# Time-step bias in simulated edge fluctuations

An explicit Brownian simulation of a fluctuating line edge settles to a variance that depends on its time step. For an edge mode of stiffness $k_q$ and friction $\zeta$, advanced with step $\Delta t$, the stationary variance is

$$\langle a_q^2\rangle_{\Delta t}=\frac{k_BT/k_q}{1-\dfrac{k_q\,\Delta t}{2\zeta}},\qquad 0<\Delta t<\frac{2\zeta}{k_q}.$$

The steps below derive this formula, then add up the modes of a whole edge. At each **Predict**, write down your answer before reading on.

## 1. The model and its conventions

The model describes one edge of a line in a film of polystyrene-*block*-polydimethylsiloxane (PS-b-PDMS), that is, the boundary between a PS domain and a PDMS domain. The edge is represented by $N$ nodes, with $N$ even, at spacing $b$ along the line. Node $j$ is displaced by $h_j$ perpendicular to the line, measured from a fixed straight reference. The ends are joined periodically, so $h_{j+N}=h_j$.

The premises are:

1. **Energy.** The coarse-grained energy is quadratic,
$$U=\sum_{j=0}^{N-1}\left[\frac{g}{2}h_j^2+\frac{\kappa}{2}(h_{j+1}-h_j)^2\right],\qquad g>0,\ \kappa>0.$$
Here $g$ ties the edge to its reference position and $\kappa$ penalises differences between neighbours.
2. **Dynamics.** Each node moves without inertia, with the same constant friction $\zeta$, in a bath at temperature $T$:
$$\zeta\,dh_j=-\frac{\partial U}{\partial h_j}\,dt+\sqrt{2\zeta k_BT}\,dW_j .$$
The $W_j$ are independent standard Wiener processes.
3. **Integrator.** The explicit Euler–Maruyama scheme uses the force at the start of each step:
$$h_j^{n+1}=h_j^n-\frac{\Delta t}{\zeta}\frac{\partial U}{\partial h_j}\bigg|_n+\sqrt{\frac{2k_BT\,\Delta t}{\zeta}}\;\xi_j^n .$$
The $\xi_j^n$ are independent Gaussian numbers of mean 0 and variance 1.
4. **Start.** The initial displacements have finite variance and are independent of all the $\xi_j^n$.

Angle brackets denote an average over realisations of the noise and of the initial state.

## 2. From nodes to independent modes

Differentiating the energy gives

$$\frac{\partial U}{\partial h_j}=g\,h_j+\kappa\,(2h_j-h_{j+1}-h_{j-1}).$$

**Predict.** What does the bracket become if $h_j=\cos(qbj)$?

The sum rule $\cos(\theta+\phi)+\cos(\theta-\phi)=2\cos\theta\cos\phi$ gives

$$2h_j-h_{j+1}-h_{j-1}=2(1-\cos qb)\,h_j=4\sin^2\!\left(\frac{qb}{2}\right)h_j .$$

The same factor appears for $h_j=\sin(qbj)$. Cosines and sines are therefore eigenvectors of the linear force, with stiffness

$$k_q=g+4\kappa\sin^2\!\left(\frac{qb}{2}\right),\qquad q=\frac{2\pi p}{Nb}.$$

The values of $q$ follow from periodicity. Taking $p=0,1,\dots,N/2$ gives one nonzero vector at $p=0$, one at $p=N/2$, and a cosine–sine pair at each value between, which makes $N$ vectors in all.

These vectors are orthogonal. For different $p$ in this range the stiffnesses differ, and eigenvectors of a symmetric matrix with different eigenvalues are orthogonal. For equal $p$, the product of cosine and sine is $\tfrac12\sin(2qbj)$, which changes sign under $j\to N-j$ and so sums to zero.

Normalise each vector to $\sum_j v_j^2=1$ and define the mode amplitude $a_q=\sum_j v_jh_j$. Projecting the integrator onto $v$ gives

$$a^{n+1}=a^n-\frac{k_q\Delta t}{\zeta}a^n+\sqrt{\frac{2k_BT\Delta t}{\zeta}}\;\eta^n,\qquad \eta^n=\sum_jv_j\xi_j^n .$$

The number $\eta^n$ is a sum of independent Gaussians, so it is Gaussian. Its mean is 0 and its variance is $\sum_jv_j^2=1$. The mode thus has the same friction $\zeta$ as a node.

One dimensionless number controls the update:

$$\alpha=\frac{k_q\Delta t}{\zeta},\qquad a^{n+1}=(1-\alpha)\,a^n+\sqrt{2\alpha\,\frac{k_BT}{k_q}}\;\eta^n .$$

The second form uses $k_BT\Delta t/\zeta=\alpha k_BT/k_q$.

## 3. The continuous-time reference

To identify a bias, we need the variance of the differential equation itself. For one mode it reads

$$\zeta\,da=-k_qa\,dt+\sqrt{2\zeta k_BT}\,dW .$$

Multiplying by the integrating factor $e^{k_qt/\zeta}$ and integrating over an interval $\Delta t$ gives

$$a(t+\Delta t)=e^{-\alpha}a(t)+\sqrt{\frac{2k_BT}{\zeta}}\int_0^{\Delta t}e^{-k_q(\Delta t-s)/\zeta}\,dW(t+s).$$

The variance of the noise integral is the integral of the squared kernel. With $u=\Delta t-s$,

$$\frac{2k_BT}{\zeta}\int_0^{\Delta t}e^{-2k_qu/\zeta}\,du=\frac{k_BT}{k_q}\left(1-e^{-2\alpha}\right).$$

In a stationary state the variance $s$ is the same before and after the interval:

$$s=e^{-2\alpha}s+\frac{k_BT}{k_q}\left(1-e^{-2\alpha}\right)\quad\Longrightarrow\quad s=\frac{k_BT}{k_q}.$$

This is the equipartition value, and it contains no $\Delta t$.

## 4. The variance recursion of the simulation

**Predict.** The explicit scheme multiplies the amplitude by $1-\alpha$ and then adds noise. By what factor does the old variance shrink or grow, and how much variance does the noise add?

The noise $\eta^n$ is independent of $a^n$, because $a^n$ depends on the initial state and on earlier noise. The cross term vanishes, and variances add. With $s_n$ the variance of $a^n$,

$$s_{n+1}=(1-\alpha)^2s_n+2\alpha\,\frac{k_BT}{k_q}.$$

The mean obeys $\langle a^{n+1}\rangle=(1-\alpha)\langle a^n\rangle$.

Now look for a fixed point $s_*$. Setting $s_{n+1}=s_n=s_*$ gives

$$\left[1-(1-\alpha)^2\right]s_*=2\alpha\,\frac{k_BT}{k_q}.$$

The bracket equals $2\alpha-\alpha^2=\alpha(2-\alpha)$. For $\alpha\neq2$, division gives

$$s_*=\frac{2}{2-\alpha}\,\frac{k_BT}{k_q}=\frac{k_BT/k_q}{1-\alpha/2}.$$

Restoring $\alpha=k_q\Delta t/\zeta$ produces the formula stated at the start. It remains to find when the simulation approaches this value.

## 5. When a stationary variance exists

Subtract the fixed-point equation from the recursion:

$$s_{n+1}-s_*=(1-\alpha)^2(s_n-s_*)\quad\Longrightarrow\quad s_n=s_*+(1-\alpha)^{2n}(s_0-s_*).$$

**Predict.** For which positive $\alpha$ does the last term die away?

It dies away for every starting variance when $|1-\alpha|<1$, which means $0<\alpha<2$. The mean then also tends to zero, so $s_*$ is the stationary mean square $\langle a_q^2\rangle_{\Delta t}$.

For $\alpha\ge2$ we have $(1-\alpha)^2\ge1$, and the recursion gives

$$s_{n+1}\ge s_n+2\alpha\,\frac{k_BT}{k_q}.$$

The variance then grows by at least a fixed positive amount at every step. No finite stationary variance exists. The condition is therefore

$$\Delta t<\frac{2\zeta}{k_q}.$$

## 6. Why the error is an excess

**Predict.** Is the simulated mode too rough or too smooth? Decide from the two terms in the variance balance.

For $0<\alpha<2$ the denominator $1-\alpha/2$ lies between 0 and 1. Hence $s_*>k_BT/k_q$ and the mode is too rough.

The balance shows where the excess comes from. In one step the noise adds $2\alpha k_BT/k_q$. The drift changes the variance by

$$(1-\alpha)^2s-s=-2\alpha s+\alpha^2s .$$

The first term alone would balance the noise at $s=k_BT/k_q$. The second term is the variance of the drift displacement $-\alpha a$. It is positive and it weakens the damping, so balance is reached at a larger $s$.

Partial fractions turn the result into an equilibrium part and an excess:

$$\langle a_q^2\rangle_{\Delta t}=\frac{k_BT}{k_q}+\frac{k_BT}{2\zeta/\Delta t-k_q}.$$

The excess increases with $k_q$, so stiff modes carry the larger error.

## 7. A false upturn in the spectrum

In equilibrium, $k_BT/k_q$ falls as $k_q$ rises.

**Predict.** At fixed $\Delta t$, does the simulated variance also fall all the way to the stability limit?

Write it as

$$\langle a_q^2\rangle_{\Delta t}=\frac{k_BT\,\Delta t}{\zeta}\;\frac{1}{\alpha(1-\alpha/2)}.$$

The prefactor does not depend on $k_q$. The product $\alpha(1-\alpha/2)$ has derivative $1-\alpha$, so it rises up to $\alpha=1$ and falls afterwards. Its maximum is $1/2$. The simulated variance therefore has a minimum at $k_q=\zeta/\Delta t$, with the value

$$\min_{k_q}\langle a_q^2\rangle_{\Delta t}=\frac{2k_BT\,\Delta t}{\zeta}.$$

This minimum is the variance of the noise in a single step. At $\alpha=1$ the update erases the old amplitude and leaves that noise alone. If the edge has modes with $\alpha>1$, their simulated variance rises with $q$ while the equilibrium variance falls.

## 8. Roughness of the whole edge

Define the mean-square roughness about the fixed reference, with the uniform displacement $p=0$ included:

$$w^2=\frac1N\sum_j\langle h_j^2\rangle .$$

The mode vectors are orthonormal and complete, so $\sum_jh_j^2=\sum a_q^2$ over all $N$ modes. Letting $p$ run from 0 to $N-1$ in the stiffness formula counts each pair twice, as required, because $p$ and $N-p$ give the same $k_q$. Thus

$$w_{\Delta t}^2=\frac{k_BT}{N}\sum_{p=0}^{N-1}\frac{1}{k_q\left(1-k_q\Delta t/2\zeta\right)},\qquad w_0^2=\frac{k_BT}{N}\sum_{p=0}^{N-1}\frac1{k_q}.$$

**Predict.** Which mode limits the time step of the whole simulation?

All modes share one $\Delta t$, so the largest stiffness sets the limit. For even $N$ it occurs at $p=N/2$, where $\sin^2(qb/2)=1$:

$$k_{\max}=g+4\kappa,\qquad \Delta t<\frac{2\zeta}{g+4\kappa}.$$

The same mode gives a safe choice of step. Require its relative excess in variance to equal a tolerance $\varepsilon>0$:

$$\frac{1}{1-k_{\max}\Delta t/2\zeta}=1+\varepsilon\quad\Longrightarrow\quad \Delta t_\varepsilon=\frac{2\zeta}{k_{\max}}\,\frac{\varepsilon}{1+\varepsilon}.$$

Every other mode has a relative excess no larger than $\varepsilon$. The ratio $w_{\Delta t}^2/w_0^2$ is an average of the mode ratios, weighted by the equilibrium variances. The relative excess of $w^2$ is therefore at most $\varepsilon$ too.

## 9. Numerical illustration: a model PS-b-PDMS edge

Take $N=$ 32 nodes at an assumed spacing $b=$ 4 nm and a temperature of 450 K. The assumed spring constants are $g=$ 0.005 N/m and $\kappa=$ 0.03 N/m, and the assumed friction is $\zeta=$ 2 × 10⁻⁸ kg/s. The results belong to this model edge, since they rest on these assumed parameters.

The stiffest mode has $k_{\max}=$ 0.125 N/m, so the step must stay below 320 ns. Choose $\Delta t=$ 200 ns, which satisfies the condition.

**Predict.** The stiffest mode has $\alpha=$ 1.25. Will the spectrum show the false upturn?

It can, because this $\alpha$ exceeds 1. The mode formulas give:

| $p$ | Wavelength (nm) | $k_BT/k_q$ (nm²) | Simulated variance (nm²) | Ratio |
|---|---|---|---|---|
| 1 | 128 | 1.01 | 1.04 | 1.03 |
| 4 | 32 | 0.275 | 0.310 | 1.13 |
| 8 | 16 | 0.0956 | 0.142 | 1.48 |
| 12 | 10.7 | 0.0578 | 0.125 | 2.16 |
| 16 | 8 | 0.0497 | 0.133 | 2.67 |

The equilibrium column falls from top to bottom. The simulated column falls as far as $p=12$ and is larger again at $p=16$, which is the false upturn.

The mode variance is plotted against $p$, drawn as a continuous variable, for the model edge with $N=$ 32 nodes at 450 K and $\Delta t=$ 200 ns, with $g$, $\kappa$ and $\zeta$ as given above. The simulated curve separates from the equilibrium curve as $p$ increases and turns upward at $\alpha=1$, while the equilibrium curve keeps falling.

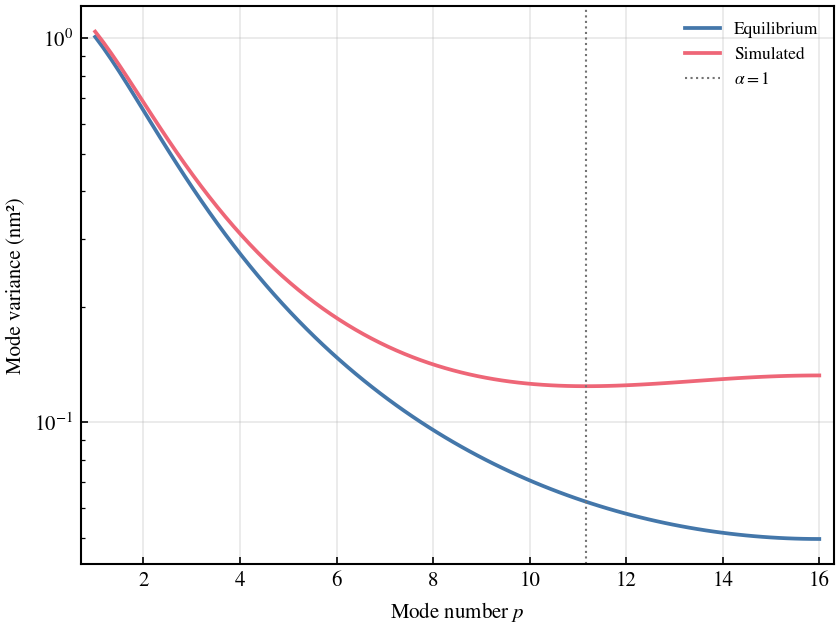

Summing over all modes gives an equilibrium root-mean-square roughness $w_0=$ 0.499 nm and a simulated value $w_{\Delta t}=$ 0.548 nm. The mean-square roughness is overstated by 20.7 percent and the root-mean-square roughness by 9.85 percent.

For a tolerance of 5 percent on the variance of every mode, the step formula gives $\Delta t_\varepsilon=$ 15.2 ns. With that step the excess in $w^2$ is 0.977 percent, below the tolerance as the weighted average requires.